# How much of the electron is inside the sphere?

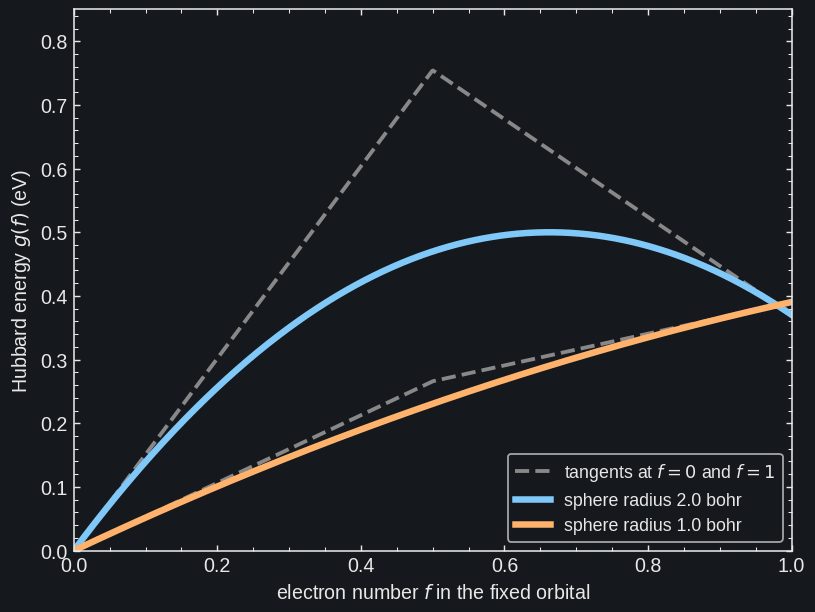

A free Sc²⁺ ion has one 3d electron. Its orbital, from an all-electron density-functional (PBE) calculation, is kept fixed while its electron number $f$ varies. A sphere around the nucleus holds a fraction $w$ of the orbital, so the Hubbard term counts $n=fw$ electrons and assigns the energy

$$g=\frac{U}{2}\,n(1-n),\qquad U=4\ \text{eV}.$$

**Task.** From the shapes of the solid curves alone, decide which sphere holds more than half of the orbital. Then estimate $w$ for both.

**Reasoning.** The energy peaks where $n=\tfrac12$. Only the blue curve gets over its peak before $f=1$, so only its sphere holds more than half. Read the peak's position $f_\text{peak}$: $w=0.5/f_\text{peak}$, about three quarters.

The orange curve has no peak to read, so use its right-hand end. There $n=w$, and the height in eV equals $2w(1-w)$. Your reading allows two solutions, near 0.27 and 0.73. The curve is still rising, which selects 0.27.

This also explains why the two curves end so close together: $n(1-n)$ is unchanged when $n$ and $1-n$ trade places, and the two fractions add up to nearly one.